High-temperature asymptote of a critical-point energy: two electronic levels and one phonon

Problem

The E₁ critical point of silicon is modelled by one transition from an electronic ground state g to an excited state e. The transition is coupled to one harmonic lattice coordinate u with momentum p, mass M and spring constant K = Mω². The lattice Hamiltonians in the two electronic states are

H_g = p²/(2M) + Ku²/2,   H_e = H_g + E_B − κu²,   (1)

with 0 < κ < K/2. The unrenormalised energy E_B is the transition energy with the lattice clamped at u = 0.

The parameters do not depend on the temperature T, and the transition dipole does not depend on u. Before absorption the oscillator is in thermal equilibrium in state g. The critical-point energy E(T) is defined as the centroid of the absorption lines, each weighted by the occupation of its initial level and by its squared matrix element.

(a) Find the lines and their weights.
(b) Find E(T) in closed form.
(c) Find the high-temperature asymptote and its intercept at T = 0.
(d) Find the intercept of a tangent drawn at finite T.
(e) Evaluate the model numerically.
(f) Compare with the general statement for many modes.

Solution

(a) Lines and weights

Write u = u₀(b + b†), where b and b† are the ladder operators of H_g and u₀² = ħ/(2Mω). Define the phonon temperature and the coupling energy by

Q = ħω/k_B,   a_B = κu₀².

The states |n⟩ of H_g have energies ħω(n + 1/2) and occupations Pₙ = (1 − x)xⁿ, with x = exp(−Q/T) and n = 0, 1, 2, …

In state e the spring constant is K − 2κ, so the frequency is rω with

r² = 1 − 2κ/K = 1 − 4a_B/(ħω).   (2)

The premise κ < K/2 is thus 4a_B < ħω, and it keeps the excited oscillator bound. Its states |m′⟩ have energies E_B + rħω(m + 1/2). The lines lie at

Eₘₙ = E_B + ħω[r(m + 1/2) − (n + 1/2)]   (3)

and have weights Pₙ|⟨m′|n⟩|². The weights add up to 1, because the states |m′⟩ are complete.

(b) The centroid

For a fixed initial level, completeness gives

Σₘ |⟨m′|n⟩|² Eₘₙ = ⟨n|H_e − H_g|n⟩ = E_B − a_B(2n + 1),   (4)

since ⟨n|(b + b†)²|n⟩ = 2n + 1. A term linear in u would have zero expectation value in every |n⟩. The quadratic coupling in (1) is therefore the lowest power of u that moves the centroid.

Equation (4) can be checked from the lines themselves. The lowering operator of the excited oscillator is

b′ = [(1 + r)b + (r − 1)b†]/(2√r).

The mean of m + 1/2 reached from |n⟩ is then

⟨n|b′†b′|n⟩ + 1/2 = (n + 1/2)(1 + r²)/(2r).

Inserting this in (3) gives E_B − ħω(n + 1/2)(1 − r²)/2, which equals (4) by (2).

The thermal mean of n is Σₙ nPₙ = x/(1 − x) = 1/(exp(Q/T) − 1). Averaging (4) gives

E(T) = E_B − a_B[1 + 2/(exp(Q/T) − 1)] = E_B − a_B coth y,   y = Q/(2T).   (5)

No expansion in the coupling has been made, so (5) holds at every T for 0 < 4a_B < ħω. As T → 0, coth y → 1 and

E(0) = E_B − a_B.   (6)

The shift a_B = κu₀² comes from the zero-point mean square displacement u₀².

(c) The asymptote

For T ≫ Q the Bose term expands as

2/(exp(Q/T) − 1) = 2T/Q − 1 + Q/(6T) + O(Q³/T³).

Its constant −1 cancels the zero-point 1 in the bracket of (5). Hence E(T) approaches the straight line

E_as(T) = E_B − 2a_B T/Q.   (7)

The distance from this line can be bounded. The partial-fraction series

coth y = 1/y + Σₖ 2y/(y² + k²π²),   k = 1, 2, …,

has positive terms, each smaller than 2y/(k²π²). With Σₖ 1/k² = π²/6 it follows that 0 < coth y − 1/y < y/3, that is,

0 < E_as(T) − E(T) < a_B Q/(6T).   (8)

The curve lies below its asymptote at every T > 0. Extrapolating (7) to T = 0 and using (6) gives the required result:

E_as(0) = E_B,   E_as(0) − E(0) = a_B.   (9)

The reason is that (7) is the classical energy of the model. Equipartition gives ⟨u²⟩ = k_B T/K, so the classical centroid is E_B − κk_B T/K, and κk_B/K = 2a_B/Q. A classical oscillator at T = 0 rests at u = 0, where the transition energy is E_B.

(d) A tangent at finite temperature

Differentiating (5) gives dE/dT = −a_B y/(T sinh² y). The tangent drawn at T therefore meets the axis T = 0 at

E_tan = E − T dE/dT = E_B − a_B G(y),   G(y) = coth y − y/sinh² y.   (10)

For small y, G = 2y/3 + O(y³), and for large y, G → 1. The derivative

dG/dy = 2(y coth y − 1)/sinh² y

is positive, because coth y > 1/y. Thus E(0) < E_tan < E_B, and the tangent recovers the fraction

f = [E_tan − E(0)]/a_B = 1 − G(y)

of the zero-point shift. For T ≫ Q its intercept falls short of E_B by a_B Q/(3T) to leading order, which is twice the distance between curve and asymptote.

(e) Numbers

The model's phonon is placed at the compiled TO frequency of Si, 517 cm⁻¹ at 300 K (Ioffe Institute). The values E_B = 3.4 eV and a_B = 10 meV are assumed, so the results below belong to the model and are not data for silicon. Then

ħω = 64.1 meV,   Q = 744 K,
4a_B/(ħω) = 0.624 < 1,   r = 0.613,
E(0) = 3.3900 eV,
slope of the asymptote: −2a_B/Q = −0.0269 meV/K.

At T = 0 the line with m = n = 0 lies ħω(1 − r)/2 = 12.4 meV below E_B. Its weight, the squared overlap of two Gaussian ground states, is 2√r/(1 + r) = 0.971. The lines with m > 0 carry the remaining weight and raise the centroid to a_B below E_B.

Equations (5), (7), (8) and (10) give:

T (K) | E (eV) | E_as (eV) | E_as − E (meV) | a_B Q/(6T) (meV) | f
150 | 3.3899 | 3.3960 | 6.11 | 8.26 | 0.056
300 | 3.3882 | 3.3919 | 3.76 | 4.13 | 0.312
600 | 3.3819 | 3.3839 | 2.02 | 2.07 | 0.607
1200 | 3.3667 | 3.3677 | 1.03 | 1.03 | 0.796

Every row obeys (8). The tangent at 300 K recovers less than a third of a_B. Solving 1 − G(y) = 0.9 shows that the model reaches this fraction at T = 3.32 Q = 2470 K.

Compared with the asymptote (7), the tangent at 300 K is less steep and extrapolates to a lower energy, as the figure shows for E_B = 3.4 eV, a_B = 10 meV and Q = 744 K. The centroid (5) lies below the asymptote throughout and levels off at E(0) on cooling. At T = 0 the asymptote reaches E_B, the full a_B above E(0), whereas the tangent ends only 3.1 meV above E(0).

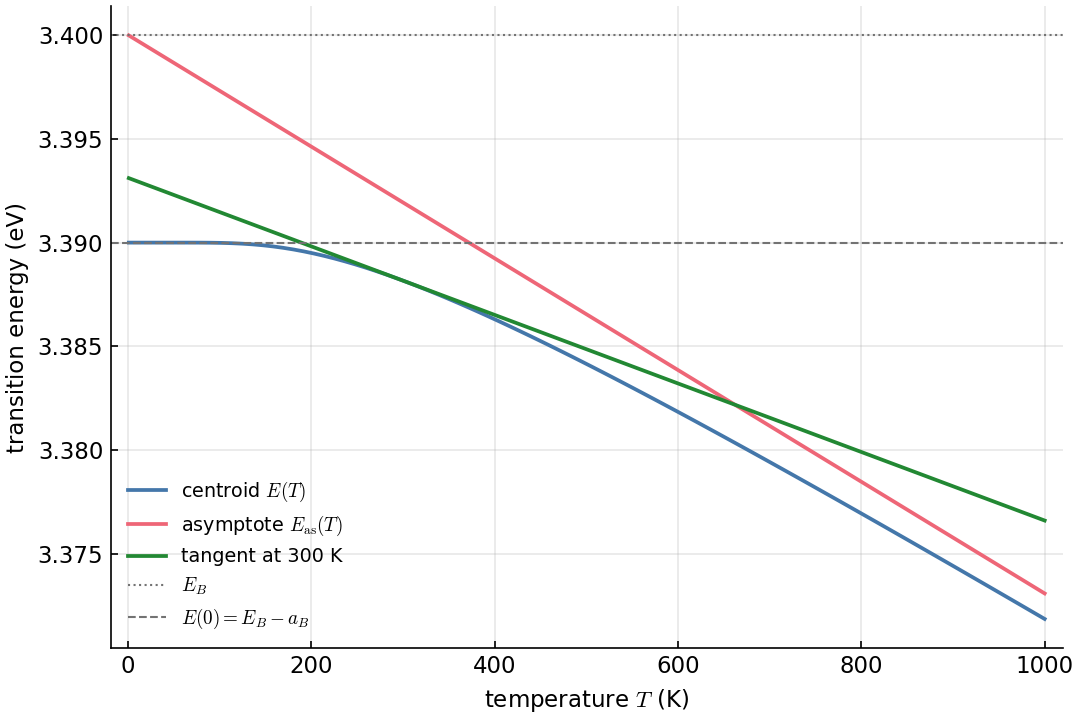

(f) Comparison with the general statement

Take any finite number of independent harmonic modes j, each coupled as in (1), with phonon temperatures Qⱼ and couplings 0 < aⱼ < k_B Qⱼ/4. The difference H_e − H_g is E_B plus a sum over modes, so the argument of (4) applies term by term:

E(T) = E_B − Σⱼ aⱼ coth(Qⱼ/2T).   (11)

Define the effective parameters

a_B = Σⱼ aⱼ,   a_B/Q = Σⱼ aⱼ/Qⱼ.   (12)

Then (11) has E(0) = E_B − a_B and the asymptote E_B − 2a_B T/Q. Equations (6), (7) and (9) carry over unchanged, whatever the distribution of frequencies.

The approach to the asymptote does depend on that distribution. By (11), the leading term of E_as − E is Σⱼ aⱼQⱼ/(6T). Its ratio to the one-phonon term a_B Q/(6T) is

ρ = (Σⱼ aⱼQⱼ)(Σⱼ aⱼ/Qⱼ)/(Σⱼ aⱼ)².

The Cauchy–Schwarz inequality gives ρ ≥ 1, with equality if and only if all Qⱼ coincide. In that case (11) reduces to (5).

As an example, add to the mode of (e) a second one with assumed values Q₂ = 300 K and a₂ = 5 meV. Equation (12) gives a_B = 15.0 meV and Q = 498 K, and ρ = 1.20. At 300 K the shift below E_B is 22.65 meV from (11) and 22.04 meV from the one-phonon form (5).

The formula (5), evaluated with the effective parameters (12), thus reproduces both the value at T = 0 and the asymptote of the many-mode model, although the two curves of this example differ at finite T. For one mode and for many, the asymptote extrapolates to the unrenormalised energy E_B, which lies above E(0) by the total zero-point shift a_B.